Dear colleague,

The rate $K_pV(k+Dq^4)$ at which a stiff pad on a soft subpad removes waviness rests on treating the pad as a thin plate. Here I drop that assumption, keep the others, and work out what changes for a top pad 2~mm thick.

\paragraph{Premises.}
The wafer is rigid and of one material. Its profile is $h(t)\cos qx$, counted positive toward the pad, with wavelength $\lambda=2\pi/q$ and $qh\ll1$. It is polished at the local Preston rate $K_pVP$, where $P$ is the pressure, $V$ the uniform sliding speed and $K_p$ a constant. The top pad is a smooth, isotropic, linearly elastic layer of thickness $H$, Young's modulus $E$ and Poisson ratio $\nu$. It deforms in plane strain, without inertia or delay, and I take both faces free of shear traction. The subpad is a bed of independent springs of stiffness $k$ (pressure per displacement). The pad touches wafer and subpad everywhere.

By linearity $P=p_0+p\cos qx$ with $p=k_{\rm eff}(q)\,h$. The mean pressure $p_0$ removes material uniformly, while the modulation gives $dh/dt=-K_pVp$. The amplitude therefore decays as $e^{-t/\tau}$, with
\begin{equation}
\frac1\tau=K_pV\,k_{\rm eff}(q).
\label{rate}
\end{equation}
Full contact with the wafer requires $k_{\rm eff}h<p_0$.

\paragraph{Where thinness enters.}
It enters in the calculation of $k_{\rm eff}$. In Kirchhoff's plate theory, lines normal to the mid-plane stay straight, normal and of fixed length. Both faces then share the deflection $h\cos qx$, and the plate equation $p=Dq^4h+kh$ gives
\begin{equation}
k_{\rm eff}=k+Dq^4,\qquad D=\frac{E^*H^3}{12},\qquad E^*=\frac{E}{1-\nu^2}.
\label{thin}
\end{equation}
Bending outweighs the springs below the wavelength
\begin{equation}
\lambda_b=2\pi\ell,\qquad \ell=(D/k)^{1/4},
\label{bend}
\end{equation}
and for $q\ell\gg1$ the plate has $\tau\propto\lambda^4$. To find what these kinematics leave out, I solve the layer at arbitrary $\xi=qH$.

\paragraph{The layer of finite thickness.}
Put the wafer at $z=H/2$ and the subpad at $z=-H/2$. The Airy stress function $F(z)\cos qx$ gives the stresses, positive in tension,
\begin{equation}
\sigma_{xx}=F''\cos qx,\qquad \sigma_{zz}=-q^2F\cos qx,\qquad \sigma_{xz}=qF'\sin qx,
\end{equation}
and compatibility requires $F''''-2q^2F''+q^4F=0$. With $\nu^*=\nu/(1-\nu)$, Hooke's law integrates to
\begin{equation}
E^*u_x=\frac{F''+\nu^*q^2F}{q}\sin qx,\qquad
E^*u_z=\left[\frac{F'''}{q^2}-(2+\nu^*)F'\right]\cos qx .
\end{equation}
On a shear-free face $F'=0$. At $z=H/2$ the pressure amplitude is thus $q^2F$ and the inward displacement is $-F'''/(E^*q^2)$; displacement divided by pressure is the compliance of that face. With $y=qz$ and $b=\xi/2$, the even and odd solutions that have $F'=0$ on both faces are
\begin{equation}
\begin{aligned}
F_s&=(\sinh b+b\cosh b)\cosh y-y\sinh b\,\sinh y,\\
F_b&=(\cosh b+b\sinh b)\sinh y-y\cosh b\,\cosh y .
\end{aligned}
\end{equation}
The first squeezes the layer with equal pressures on its faces. The second bends it with opposite pressures and moves both faces the same way. Their compliances are
\begin{equation}
C_s=\frac{2}{E^*q}\,\frac{\cosh\xi-1}{\sinh\xi+\xi},\qquad
C_b=\frac{2}{E^*q}\,\frac{\cosh\xi+1}{\sinh\xi-\xi}.
\label{comp}
\end{equation}

Let $w$ be the displacement amplitude of the lower face into the subpad, which pushes back with $p_1=kw$. Splitting the pair $p,p_1$ into even and odd parts gives
\begin{equation}
h=C_b\frac{p-p_1}{2}+C_s\frac{p+p_1}{2},\qquad
w=C_b\frac{p-p_1}{2}-C_s\frac{p+p_1}{2}.
\end{equation}
The second relation yields $p_1/p=k(C_b-C_s)/[2+k(C_b+C_s)]$. This is less than one in magnitude, so full contact with the wafer ensures contact with the subpad. The first relation then yields
\begin{equation}
k_{\rm eff}=\frac{2+k(C_b+C_s)}{C_b+C_s+2kC_bC_s}
=\frac{k+Dq^4f(\xi)}{1+(kH/E^*)\,g(\xi)},
\label{full}
\end{equation}
where
\begin{equation}
f=\frac{6(\sinh^2\xi-\xi^2)}{\xi^3(\sinh\xi\cosh\xi+\xi)},\qquad
g=\frac{2\sinh^2\xi}{\xi(\sinh\xi\cosh\xi+\xi)}.
\end{equation}
Setting $C_s=0$ and $C_b=2/(Dq^4)$ in the first form of \eqref{full} returns \eqref{thin}; these two replacements are the thin-plate assumption. For $\xi\gg1$, on the other hand, $f\to6/\xi^3$ and $g\to2/\xi$. Then $k_{\rm eff}\to E^*q/2$, independent of $k$ and $H$, and $\tau\propto\lambda$.

\paragraph{The first correction.}
For small $\xi$, \eqref{comp} gives $C_b=[2/(Dq^4)](1+\xi^2/5+\dots)$ and $C_s/C_b=\xi^4/48+\dots$. Correspondingly $f=1-\xi^2/5+O(\xi^4)$ and $g=1+O(\xi^4)$. Define
\begin{equation}
\epsilon=H/\ell,\qquad s=q\ell,
\end{equation}
so that $\xi=\epsilon s$ and $kH/E^*=\epsilon^4/12$. At fixed $s$ and small $\epsilon$, the denominator of the second form of \eqref{full} differs from one at order $\epsilon^4$. Through order $\epsilon^2$,
\begin{equation}
\frac1\tau=K_pV\left[k+Dq^4\left(1-\frac{q^2H^2}{5}\right)\right].
\label{first}
\end{equation}
The correction slows the decay. At $\lambda=\lambda_b$ it lowers the rate by the fraction $\epsilon^2/10$.

Define the crossover $\lambda_c$ as the wavelength at which the rate is twice its long-wave limit; for the plate this is $\lambda_b$. Equation \eqref{first} turns the condition into $s^4(1-\epsilon^2s^2/5)=1$, whence $s=1+\epsilon^2/20$ and
\begin{equation}
\lambda_c=\lambda_b\left[1-\frac{\epsilon^2}{20}+O(\epsilon^4)\right].
\label{cross}
\end{equation}

The correction also changes the exponent $n=d\ln\tau/d\ln\lambda=d\ln k_{\rm eff}/d\ln q$ that you would read from a logarithmic plot. For $s\gg1$ and $\epsilon s\ll1$, \eqref{first} gives
\begin{equation}
n\simeq4-\frac{4}{s^4}-\frac25\,\epsilon^2s^2 .
\end{equation}
The springs lower the exponent on the long-wave side and the thickness lowers it on the short-wave side, so the fourth-power law needs $2\pi H\ll\lambda\ll\lambda_b$. The maximum lies at $s^6=20/\epsilon^2$, which meets both conditions as $\epsilon\to0$, and its value is
\begin{equation}
n_{\max}\simeq4-12\left(\frac{\epsilon^2}{20}\right)^{2/3}.
\label{slope}
\end{equation}

\paragraph{Size for the 2~mm pad.}
I assume $E=300$~MPa and $\nu=0.3$ for the hard pad and $k=2$~MPa/mm for the foam. I also assume a uniform removal rate of 2~nm/s at $p_0=20$~kPa, which fixes $K_pV$, and an initial amplitude of 20~nm. The numbers that follow belong to this model. It has $D=0.220$~N\,m, $\ell=3.24$~mm, $\lambda_b=20.3$~mm and $\epsilon=0.618$.

At $\lambda_b$ the first correction lowers the rate by 3.8\%, and the layer formula \eqref{full} lowers it by 4.9\%. The crossover shortens by 1.91\% according to \eqref{cross}. Solving the crossover condition with \eqref{full} gives 2.00\%, or $\lambda_c=19.9$~mm.

The table lists the decay times of the plate \eqref{thin}, the corrected plate \eqref{first} and the layer \eqref{full}. The expansion \eqref{first} is entered where $\xi<1$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\lambda$ (mm) & $\xi$ & plate (s) & corrected (s) & layer (s) & layer/plate\\
\hline
40 & 0.314 & 4690 & 4690 & 4750 & 1.01\\
20 & 0.628 & 2410 & 2520 & 2550 & 1.05\\
15 & 0.838 & 1140 & 1280 & 1290 & 1.13\\
10 & 1.26 & 276 & -- & 380 & 1.38\\
5 & 2.51 & 18.2 & -- & 62.4 & 3.43\\
2 & 6.28 & 0.467 & -- & 19.3 & 41.4\\
\hline
\end{tabular}
\end{center}

The layer's initial pressure amplitude is largest in the last row, at 10.4~kPa. This is below $p_0$, so the layer keeps full contact in every row.

Below about $\lambda=2\pi H$ the layer's decay time parts from the plate's $\tau\propto\lambda^4$ and bends over to the line $\tau\propto\lambda$ given by $k_{\rm eff}=E^*q/2$. The figure shows $\tau$ against $\lambda$ from \eqref{thin} and \eqref{full} for $H=2$~mm, $E=300$~MPa and $k=2$~MPa/mm, with the other values as above. Beyond $\lambda_b$ plate and layer nearly coincide, and both level off near $1/(K_pVk)=5000$~s.

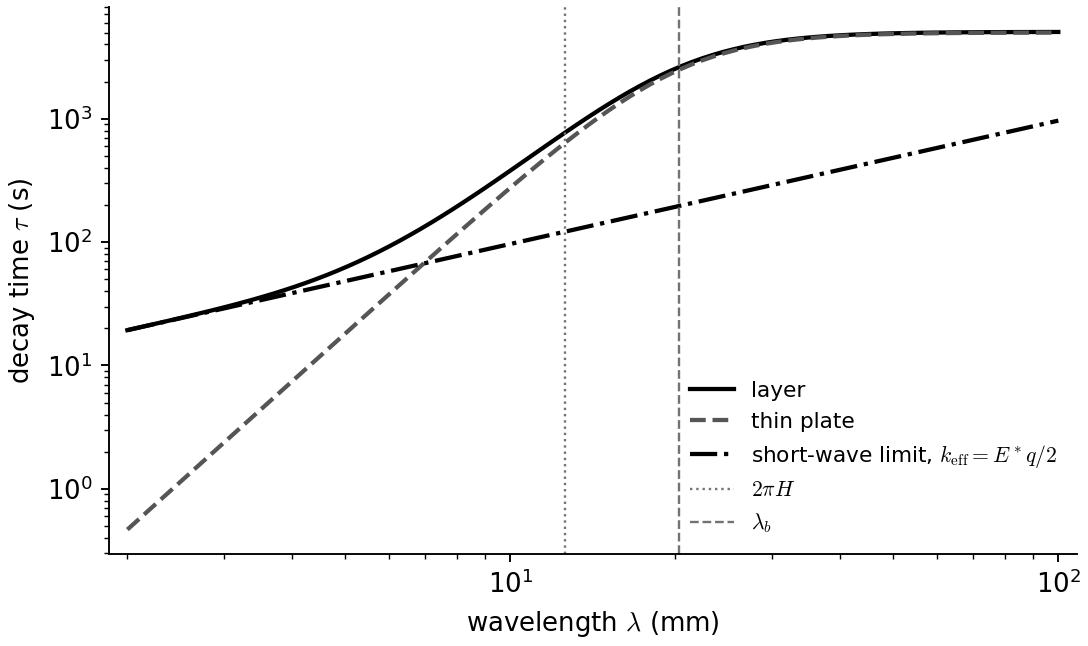

The two bounds on the fourth-power range, $2\pi H=12.6$~mm and $\lambda_b$, differ by less than a factor of two. Equation \eqref{slope} estimates $n_{\max}=3.14$, but places it at $\xi=1.19$, outside the premise $\xi\ll1$. I therefore maximise the slope of \eqref{full} numerically over the range of the table, and find $n_{\max}=3.10$ at $\lambda=10.9$~mm.

For your measurements this has two consequences, within the model. If you insert the observed crossover in \eqref{bend}, you obtain the bending length too small by 2.0\% and $D/k$ too small by 7.8\%. If you evaluate the plate formula with the true $D$ and $k$ at a wavelength of 5~mm, you underestimate the polishing time needed for a given reduction of amplitude by a factor of 3.43.